## Appendix. The Landauer–Sharvin bound for a contact to degenerate n-GaN

### Problem

A planar metal contact is made to n-type GaN with a free-electron density $n$ = 2 × 10²⁰ cm$^{-3}$. The lowest specific contact resistivity that this density allows is to be found under the following premises.

1. The electrons are independent and occupy a single valley, assumed spherical, with two spin states per wave vector. The energy $E(k)$ is measured from the band edge, has a positive slope for $k>0$ and grows at least linearly at large $k$. The semiconductor is uniform up to the interface region.
2. The interface region, which includes any barrier, scatters elastically. It lies normal to the $z$ axis, and its area $A$ is taken large enough for the transverse wave vectors $\mathbf k_\parallel$ to be counted as a continuum.
3. Electrons that approach the interface from the semiconductor have a Fermi distribution with electrochemical potential $\mu_S$. Those that approach from the metal have one with $\mu_M$. Both distributions have the temperature $T$.
4. The voltage is defined by $qV=\mu_S-\mu_M$, where $q>0$ is the elementary charge. For $V>0$ the net electron flow is into the metal, and the current density $J$ is then counted positive. The specific contact resistivity is $\rho_c=(\partial J/\partial V)^{-1}$ at $V=0$.

Where a dispersion is needed, three model bands are compared. Bands I and II are parabolic, $E=\hbar^2k^2/2m^*$, with assumed masses $m^*$ = 0.2 $m_e$ and $m^*$ = 0.4 $m_e$, where $m_e$ is the free-electron mass. Band III has the mass of band I at its edge and the assumed nonparabolic form

$$
E\left(1+\frac{E}{E_g}\right)=\frac{\hbar^2k^2}{2m^*}.
$$

For $E_g$ take the band gap of GaN, 3.44 eV (compiled room-temperature value, Wing 2021), as a fixed parameter. All results are those of this single-valley model of n-GaN.

**(a)** Derive the smallest $\rho_c$ at zero temperature and evaluate it. Find the corresponding resistance of a square contact of side $L$ = 100 nm.

**(b)** Find the Fermi energy, Fermi velocity and density of states of the three bands, and show why they give the same bound.

**(c)** Show that the zero-temperature bound holds at any temperature for the same $n$. Evaluate the resistivity of a perfectly transmitting contact to bands I and II at $T$ = 300 K.

**(d)** A hypothetical contact has $\rho_c$ = 2 × 10⁻⁹ Ω cm² in the zero-temperature limit. Find its mean transmission. Find also the least density compatible with a target of 2 × 10⁻¹⁰ Ω cm².

**(e)** Find how the zero-temperature result changes if the voltage is referred to the mean occupation of the states in the semiconductor. For this part take a specular interface with the same transmission in every channel.

### Solution

#### Current through the interface

Each transverse wave vector $\mathbf k_\parallel$ defines a one-dimensional channel. Let $k(E)$ be the inverse of the dispersion, with $k(E)=0$ for $E<0$. At energy $E$ a channel carries one incident wave per spin if $k_\parallel<k(E)$, and none if $k_\parallel>k(E)$. The transverse wave vectors have the density $A/(2\pi)^2$, so the number of open channels per spin and per unit area is

$$
M(E)=\int_{k_\parallel<k(E)}\frac{d^2k_\parallel}{(2\pi)^2}=\frac{k(E)^2}{4\pi}. \tag{1}
$$

Within one channel, the states in an interval $dk_z$ contribute $dk_z/2\pi$ electrons per unit length and per spin when they are filled. They move with the group velocity $v_z=\hbar^{-1}\partial E/\partial k_z$ and carry the particle current

$$
v_z\,\frac{dk_z}{2\pi}=\frac{dE}{h}. \tag{2}
$$

The dispersion has cancelled: every filled channel delivers $1/h$ electrons per unit time, per unit energy and per spin.

Let $\mathcal T(E,\mathbf k_\parallel)$ be the probability that an electron incident in a given channel ends in any state of the metal. This definition does not require the interface to conserve $\mathbf k_\parallel$. Let $\bar{\mathcal T}(E)$ be the average over the open channels, so that $0\le\bar{\mathcal T}\le1$. The scattering matrix of an elastic interface is unitary, which makes the transmission summed over all channels the same in both directions. The two opposite flows therefore share the factor $M\bar{\mathcal T}$, and their difference gives

$$
J=\frac{2q}{h}\int M(E)\,\bar{\mathcal T}(E)\,\bigl[f(E-\mu_S)-f(E-\mu_M)\bigr]\,dE, \tag{3}
$$

where $f(\varepsilon)=1/(1+e^{\varepsilon/k_BT})$ and the factor 2 counts spin.

To first order in $V$ the bracket equals $qV\,w(E)$, with $w=-\partial f(E-\mu)/\partial E$ and $\mu$ the equilibrium chemical potential. Since the bracket vanishes at $V=0$, a dependence of the transmission on bias does not enter at this order. The result is the Landauer formula per unit area,

$$
\frac1{\rho_c}=\frac{2q^2}{h}\int M(E)\,\bar{\mathcal T}(E)\,w(E)\,dE . \tag{4}
$$

#### (a) The bound at zero temperature

At $T=0$ the weight $w$ is a delta function at the Fermi energy $E_F$. The electrons fill a sphere of radius $k_F=k(E_F)$, and counting both spins gives

$$
n=\frac{2}{(2\pi)^3}\,\frac{4\pi}{3}k_F^3=\frac{k_F^3}{3\pi^2},\qquad k_F=(3\pi^2n)^{1/3}. \tag{5}
$$

Equations (1) and (4) then yield

$$
\rho_c=\frac{h}{2q^2}\,\frac{4\pi}{k_F^2}\,\frac1{\bar{\mathcal T}(E_F)} . \tag{6}
$$

Because $\bar{\mathcal T}\le1$, the resistivity obeys $\rho_c\ge\rho_{\min}$, with

$$
\boxed{\;\rho_{\min}=\frac{h}{2q^2}\,\frac{4\pi}{(3\pi^2n)^{2/3}}\;} \tag{7}
$$

This is the Landauer–Sharvin bound. It is reached when every open channel at the Fermi energy transmits with probability one. The summed transmission cannot exceed the number of channels on either side, so reaching the bound requires the metal to offer at least as many channels as the semiconductor. Further channels in the metal cannot lower $\rho_c$ below Eq. (7), since each channel of the semiconductor is then already carrying the current allowed by Eq. (2).

For the given density the Fermi wave number and the channel density are

$k_F=(3\pi^2n)^{1/3}$ = 1.81 nm$^{-1}$,

$M(E_F)=k_F^2/4\pi$ = 2.60 × 10¹³ cm$^{-2}$.

One spin-degenerate channel has the resistance $h/2q^2$ = 12906 Ω. The channels conduct in parallel, so

$\rho_{\min}$ = (12906 Ω)/(2.605 × 10¹³ cm$^{-2}$) = **4.96 × 10⁻¹⁰ Ω cm²**.

The square contact has the area $A=L^2$ = 1.00 × 10⁻¹⁰ cm². By Eq. (1) it holds $AM(E_F)$ = 2600 channels per spin, and its least resistance is

$R_{\min}=\rho_{\min}/A$ = 4.96 Ω.

#### (b) Independence of the effective mass

The Fermi velocity is $v_F=\hbar^{-1}dE/dk$ at $k_F$. The density of states per unit volume at the Fermi energy, including spin, follows from Eq. (5):

$$
g_F=\frac{dn}{dE_F}=\frac{k_F^2}{\pi^2}\,\frac{dk_F}{dE_F}=\frac{k_F^2}{\pi^2\hbar v_F}. \tag{8}
$$

The energy window $qV$ contains $g_F\,qV$ states per unit volume, half of which move toward the interface. The mean of $v_z$ over that hemisphere is $v_F/2$. With perfect transmission the current density is thus $J=q\,(g_F\,qV/2)(v_F/2)$, and

$$
\frac1{\rho_{\min}}=\frac{q^2g_Fv_F}{4}=\frac{q^2k_F^2}{4\pi^2\hbar}=\frac{2q^2}{h}\,\frac{k_F^2}{4\pi}, \tag{9}
$$

in agreement with Eq. (7). The product $g_Fv_F$ is fixed by $k_F$, and $k_F$ is fixed by $n$.

For the parabolic bands $E_F=\hbar^2k_F^2/2m^*$ and $v_F=\hbar k_F/m^*$. For band III, write $E_0=\hbar^2k_F^2/2m^*$. Solving the quadratic dispersion relation for the energy and differentiating it gives

$$
E_F=\frac{E_g}{2}\left(\sqrt{1+\frac{4E_0}{E_g}}-1\right),\qquad v_F=\frac{\hbar k_F}{m^*\,(1+2E_F/E_g)} .
$$

| Band | $E_F$ (eV) | $v_F$ (m/s) | $g_F$ (eV$^{-1}$ cm$^{-3}$) | $4/(q^2g_Fv_F)$ (Ω cm²) |
|---|---|---|---|---|
| I | 0.624 | 1.05 × 10⁶ | 4.81 × 10²⁰ | 4.96 × 10⁻¹⁰ |
| II | 0.312 | 5.24 × 10⁵ | 9.62 × 10²⁰ | 4.96 × 10⁻¹⁰ |
| III | 0.539 | 7.97 × 10⁵ | 6.32 × 10²⁰ | 4.96 × 10⁻¹⁰ |

A larger mass lowers the velocity and raises the density of states by the same factor. The nonparabolicity of band III does likewise, with the factor $1+2E_F/E_g$ = 1.31. The value found in (a) therefore depends neither on the assumed masses nor on $E_g$.

#### (c) Finite temperature

The weight $w(E)$ is positive and has unit integral over the real axis, so it defines an average $\langle X\rangle=\int X(E)\,w(E)\,dE$. The number of states per unit volume below the energy $E$ is $k(E)^3/3\pi^2$. The density is the integral of $f$ times the derivative of this number. An integration by parts, whose boundary terms vanish by premise 1, turns it into an average, while Eq. (4) with $\bar{\mathcal T}\le1$ bounds the conductance by another:

$$
n=\frac{\langle k^3\rangle}{3\pi^2},\qquad \frac1{\rho_c}\le\frac{2q^2}{h}\,\frac{\langle k^2\rangle}{4\pi}. \tag{10}
$$

The function $u^{3/2}$ is convex for $u\ge0$. Jensen's inequality with $u=k^2$ gives $\langle k^2\rangle^{3/2}\le\langle k^3\rangle$, that is,

$$
\langle k^2\rangle\le(3\pi^2n)^{2/3}.
$$

Inserting this in Eq. (10) proves that $\rho_c\ge\rho_{\min}$ at any temperature, for every dispersion allowed by premise 1. Here $n$ is the free-electron density at the temperature considered.

For a parabolic band $k^2$ is proportional to $E$ above the band edge, and the averages reduce to the Fermi–Dirac integrals

$$
\mathcal F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}},\qquad \eta=\frac{\mu}{k_BT}.
$$

Integration by parts gives $\int_0^\infty E^s\,w\,dE=\Gamma(s+1)\,(k_BT)^s\,\mathcal F_{s-1}(\eta)$ for $s>0$, and $\mathcal F_0(\eta)=\ln(1+e^\eta)$. Let $E_F$ keep its zero-temperature meaning, and let $\rho_b(T)$ be the resistivity at perfect transmission. The cases $s=3/2$ and $s=1$ give

$$
\left(\frac{E_F}{k_BT}\right)^{3/2}=\Gamma(5/2)\,\mathcal F_{1/2}(\eta),\qquad
\frac{\rho_b(T)}{\rho_{\min}}=\frac{E_F}{k_BT\,\ln(1+e^\eta)} . \tag{11}
$$

The first relation fixes $\eta$ at the given density, and the second then gives the resistivity.

For $k_BT\ll E_F$ these relations can be expanded. The weight $w$ is symmetric about $\mu$ and has the variance $\pi^2(k_BT)^2/3$. To second order in temperature, therefore, $\langle E\rangle\simeq\mu$ and $\langle E^{3/2}\rangle\simeq\mu^{3/2}[1+(\pi^2/8)(k_BT/\mu)^2]$. Setting the latter equal to $E_F^{3/2}$ gives $\mu\simeq E_F[1-(\pi^2/12)(k_BT/E_F)^2]$, so that

$$
\frac{\rho_b(T)}{\rho_{\min}}\simeq1+\frac{\pi^2}{12}\left(\frac{k_BT}{E_F}\right)^2 . \tag{12}
$$

At 300 K the thermal energy is $k_BT$ = 25.9 meV, and the two model bands give the following values.

| Band | $E_F/k_BT$ | $\eta$ | $\rho_b$ (Ω cm²) | Excess over $\rho_{\min}$, Eq. (11) | Excess, Eq. (12) |
|---|---|---|---|---|---|
| I | 24.12 | 24.09 | 4.962 × 10⁻¹⁰ | 0.142 % | 0.141 % |
| II | 12.06 | 11.99 | 4.984 × 10⁻¹⁰ | 0.575 % | 0.566 % |

The mass enters through $E_F$ in the thermal correction, whose leading term is proportional to $(m^*T)^2$ at fixed density. For both bands the correction is below one percent.

#### (d) Mean transmission and required density

Dividing Eq. (7) by Eq. (6) gives the mean transmission of the hypothetical contact:

$\bar{\mathcal T}(E_F)=\rho_{\min}/\rho_c$ = (4.96 × 10⁻¹⁰ Ω cm²)/(2 × 10⁻⁹ Ω cm²) = **0.248**.

At the given density, a change of the interface can thus lower its resistivity by a factor of at most 4.04.

The target $\rho_t$ = 2 × 10⁻¹⁰ Ω cm² lies below $\rho_{\min}$. By (a) and (c), no interface that satisfies the premises reaches it at this density, at any temperature. Solving $\rho_{\min}\le\rho_t$ for the density gives the necessary condition

$$
n\ge\frac1{3\pi^2}\left(\frac{2\pi h}{q^2\rho_t}\right)^{3/2}. \tag{13}
$$

The least density is **7.80 × 10²⁰ cm$^{-3}$**, which is 3.90 times the given one. At that density the target is met with perfect transmission at zero temperature.

The zero-temperature resistivity falls only as $n^{-2/3}$, as the two parallel lines in the logarithmic plot show: the lower is the bound $\rho_{\min}$, and the upper passes through the hypothetical contact with its transmission held at $\bar{\mathcal T}$ = 0.248. The bound crosses the target $\rho_t$ at 7.80 × 10²⁰ cm$^{-3}$, while the upper line, higher by the factor 4.04, stays above the target over the whole range shown.

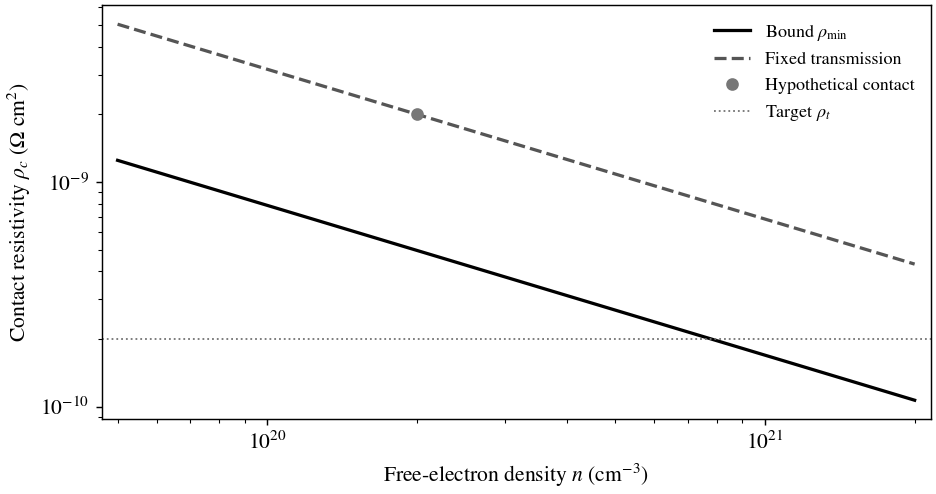

#### (e) Dependence on the definition of the voltage

Consider the states of the semiconductor with energies between $\mu_M$ and $\mu_S$, at $T=0$ and small $V>0$. Those moving toward the interface are full. The metal supplies no electrons in this window, so those moving away are occupied with the reflection probability $1-\mathcal T$. The two hemispheres contain equal numbers of states, and the mean occupation is $1-\mathcal T/2$.

Define $\bar\mu$ as the electrochemical potential of an equilibrium distribution that puts the same number of electrons into these states. Then

$$
\bar\mu-\mu_M=\left(1-\frac{\mathcal T}{2}\right)qV .
$$

The current density is still $J=\mathcal T\,V/\rho_{\min}$. The resistivity formed with the voltage $(\bar\mu-\mu_M)/q$ is therefore

$$
\rho_c'=\frac{\bar\mu-\mu_M}{qJ}=\rho_{\min}\left(\frac1{\mathcal T}-\frac12\right)=\rho_c-\frac{\rho_{\min}}2 . \tag{14}
$$

With the transmission found in (d), taken equal in all channels, $\rho_c'$ = 1.75 × 10⁻⁹ Ω cm². With perfect transmission, $\rho_c'=\rho_{\min}/2$ = 2.48 × 10⁻¹⁰ Ω cm². The remaining $\rho_{\min}/2$ belongs to the difference between $\mu_S$ and $\bar\mu$. The bound of 4.96 × 10⁻¹⁰ Ω cm² thus applies to the resistivity of premise 4, whose voltage is taken between the two incident electron populations.